Student: Ions reach a small sphere through a flux density proportional to 1/r. If that were the whole story, a silver dendrite could grow as fast as it liked by sharpening its tip. What sets a maximum speed?

Lecturer: Surface energy does, and two concentration sites are enough to show it. Site B is the bulk liquid, with ion concentration c. Site S is the liquid touching the tip, with concentration cₛ. One diffusion link joins them, and the metal takes up whatever arrives at S.

Student: What does the model take for granted?

Lecturer: These are its premises.

• The apex collects ions like an isolated sphere of radius r, and its shape is kept as it advances.
• The liquid extends far beyond r in every direction, and c is the concentration far away.
• A supporting electrolyte keeps the potential in the liquid uniform, so Ag⁺ ions move by diffusion, with coefficient D.
• The ions form an ideal dilute solution.
• Charge transfer is fast, so site S is in equilibrium with the metal.
• The surface energy γ does not depend on direction, radius or potential.

The overpotential η is positive for deposition: the electrode potential lies η below the value at which flat metal is in equilibrium with concentration c. The ion charge number is z, and Vₘ is the molar volume of the metal.

Student: Diffusion fills a continuum around the tip. Why may you squeeze it into one link?

Lecturer: In the steady state the same molar flow J crosses every sphere of radius ρ around the tip, so J = 4πρ²D dc/dρ. Solve for dc/dρ and integrate from r to infinity:

c − cₛ = (J/4πD) ∫ dρ/ρ² = J/(4πDr).

The link therefore has conductance 4πDr, and the two sites carry the same flow as the continuum. Dividing J by the area 4πr² and multiplying by Vₘ gives the speed of the surface:

v = D Vₘ (c − cₛ)/r.

Student: You held the tip still to find J, and now you say it moves.

Lecturer: Then compare the terms. In the frame of the moving apex, the diffusion equation gains a term no larger than v dc/dρ. Next to it stands the diffusion term (2D/ρ) dc/dρ. At the surface their ratio is at most vr/(2D), which by the speed formula equals Vₘ(c − cₛ)/2. I'll put a number on it once we have cₛ. Leaving out the motion is one more premise.

Student: So where does surface energy enter?

Lecturer: Through cₛ. Let the sphere grow by dr. Its area grows by 8πr dr, and it takes up 4πr² dr/Vₘ moles. The surface cost per mole is the ratio of γ·8πr dr to that amount:

2γVₘ/r.

Lowering the electrode potential by η raises the energy of the z moles of electrons used per mole of metal by zFη. This energy drives deposition, while the surface cost opposes it. Equilibrium at S demands

RT ln(cₛ/c) + zFη = 2γVₘ/r,

and therefore

cₛ = c exp[(2γVₘ/r − zFη)/RT].

Student: A sharper tip has a larger cₛ, then, and a smaller concentration difference to feed it.

Lecturer: Yes, and that competes with its shorter diffusion path. Two pure numbers make the competition plain:

ε = zFη/RT, the driving energy,
s = 2γVₘ/(rRT), the surface cost.

A large s means a sharp tip. Since Vₘ/r = sRT/(2γ), the speed becomes

v = v₀ s (1 − e^(s−ε)), with v₀ = DcRT/(2γ).

At s = ε the growth stops. For s > ε the speed is negative and the tip dissolves. The stopping radius is r₀ = 2γVₘ/(zFη).

Student: There could be several maxima between s = 0 and s = ε.

Lecturer: The derivative settles it:

dv/ds = v₀ [1 − (1 + s)e^(s−ε)].

The bracket is 1 − e^(−ε) > 0 at s = 0 and −ε at s = ε. Its own derivative, −(2 + s)e^(s−ε), is negative throughout. The bracket thus crosses zero once, and that crossing is the maximum. There

s + ln(1 + s) = ε.

To solve this, set y = 1 + s. Then y + ln y = 1 + ε, or y e^y = e^(1+ε). The Lambert function W is defined by W(a)e^(W(a)) = a, so

s* = W(e^(1+ε)) − 1.

The condition also gives e^(s*−ε) = 1/(1 + s*). Put this into the speed:

r* = 2γVₘ/(RT s*),
v* = v₀ s*²/(1 + s*).

That is the closed solution of the two-site model, with no small-η assumption.

Student: The general statement for small overpotentials looks different. It has no Lambert function.

Lecturer: It follows when η is far below RT/(zF), so that ε is small. For 0 < s < ε the exponent is then small too, and 1 − e^(s−ε) becomes ε − s to first order. What remains is a parabola:

v = v₀ s(ε − s).

It peaks at s = ε/2 with height v₀ε²/4. In the original quantities,

r_L = 4γVₘ/(zFη),
v_L = Dc(zFη)²/(8γRT).

The subscript L marks this linearised result. The fastest tip has twice the stopping radius r₀.

Student: Why has Vₘ vanished from the speed? More volume per mole should mean faster growth.

Lecturer: At fixed radius, the factor Vₘ in front does say that. But the best radius is also proportional to Vₘ, and the flux density goes as 1/r. The two factors cancel at the maximum.

Student: I'd like numbers, for a dilute film and a weak bias.

Lecturer: Take a model silver dendrite with z = 1 at 300 K, in a film with 0.01 mM of Ag⁺ and η = 2 mV. One mM is one mol/m³. I assume γ = 1 J/m², Vₘ = 10 cm³/mol and D = 10⁻⁹ m²/s. The radii and speeds that follow belong to this model.

The driving number is ε = 0.07736, and the speed scale is v₀ = 12.5 nm/s. The maximum condition gives s* = 0.03905. Now set the two results side by side:

Radius of the fastest tip
  two-site model: 205.3 nm
  small-η formula: 207.3 nm

Maximum speed
  two-site model: 0.01831 nm/s
  small-η formula: 0.01866 nm/s

At the two-site maximum, cₛ/c = 1/(1 + s*) = 0.9624. The ratio I promised for the moving tip, vr/(2D), is 1.9 × 10⁻⁹.

Student: Show me that this radius is a maximum. I want to see tips on both sides of it.

Lecturer: Choose radii as multiples of r_L, so that s = ε r_L/(2r). The two-site speeds are:

r = r_L/2: 0 nm/s
r = 3r_L/4: 0.01638 nm/s
r = r_L: 0.01830 nm/s
r = 2r_L: 0.01360 nm/s
r = 4r_L: 0.007894 nm/s

The first tip sits at the stopping radius. The blunter tips at the end of the list are held back by their longer diffusion path.

Student: The small-η formula gave the larger speed. Is that luck with these inputs?

Lecturer: No. For every real u, 1 − e^(−u) ≤ u, with equality at u = 0. Set u = ε − s and multiply by v₀s, which is positive:

v ≤ v₀ s(ε − s) ≤ v₀ε²/4 = v_L.

So v_L bounds the two-site speed from above for every radius and every positive η. At the maximum s* < ε, so u is positive and the first inequality is strict: v* < v_L.

The radius has a definite order as well. For s > 0, ln(1 + s) < s, so the maximum condition gives ε < 2s*. Hence r* < r_L.

Student: An upper bound can still be a poor estimate. How does the gap grow?

Lecturer: Expand the maximum condition. With ln(1 + s) = s − s²/2 + …, it reads 2s − s²/2 + … = ε, and so

s* = ε/2 + ε²/16 + ….

Since r*/r_L = ε/(2s*) and v*/v_L = 4s*²/[ε²(1 + s*)], the ratios are

r*/r_L = 1 − ε/8 + …,
v*/v_L = 1 − ε/4 + ….

Both tend to 1 as ε tends to 0. That is the sense in which the two-site model contains the general statement. For our film the full speed ratio is 0.9810, while 1 − ε/4 gives 0.9807.

Student: And if I raise the bias to 100 mV and keep the other premises?

Lecturer: Then ε = 3.87, which is no longer small. The closed solution gives v*/v_L = 0.500. The small-η formula remains an upper bound, but it overstates the maximum speed by a factor of 2.00.

The two-site maximum speed v* is set against the small-η result v_L in the figure, as η rises to 100 mV at fixed z = 1, T = 300 K, c = 0.01 mM, γ = 1 J/m² and D = 10⁻⁹ m²/s. The curves lie close together at weak bias, and then v_L pulls away above v*.

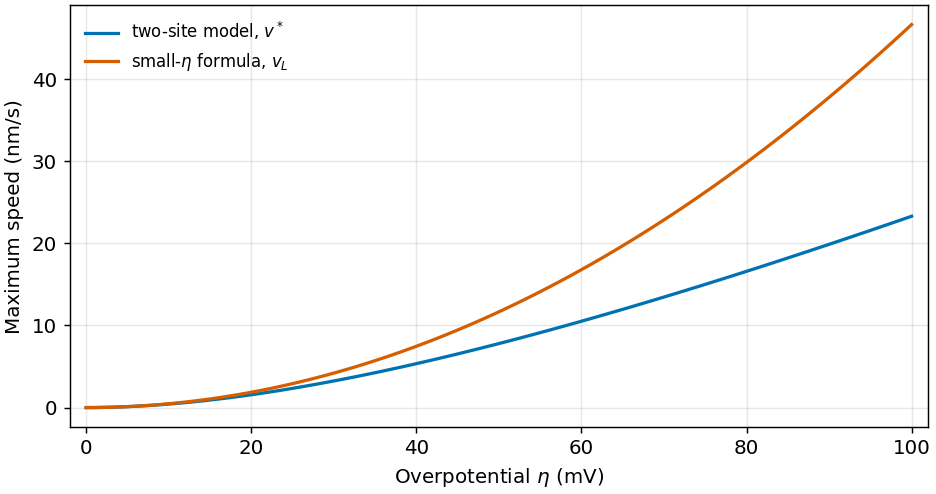

Student: Back at the weak bias, does doubling η double the speed?

Lecturer: In the small-η formula it quadruples the speed. One factor of two comes from the stronger drive, and the other from the best radius being halved. In the two-site solution, going from 2 mV to twice that value multiplies the maximum speed by 3.925.

Student: What about doubling the ion concentration at the same η?

Lecturer: Both v* and v_L double, because c enters them as a factor. The best radius stays put, because c does not appear in s or ε. Keep the convention in mind: η is measured from equilibrium with the new bulk concentration. If you held the electrode potential itself fixed instead, η would change too.

Student: Then I can predict the dendrite's advance in a day: it picks r* and runs at v*.

Lecturer: The derivation contains no rule by which the tip picks a radius. It compares the speeds of tips with different radii and finds the largest. What you can predict is a ceiling. While the premises hold and the conditions stay fixed, the model tip advances at most 1580 nm in one day, whatever its radius.

Student: So diffusion rewards a sharp tip, surface energy taxes it, and the ceiling lies where the two effects balance.

Lecturer: And the balance is s + ln(1 + s) = ε. For small ε it becomes 2s = ε: the surface cost per mole takes half the driving energy, and the other half drives diffusion.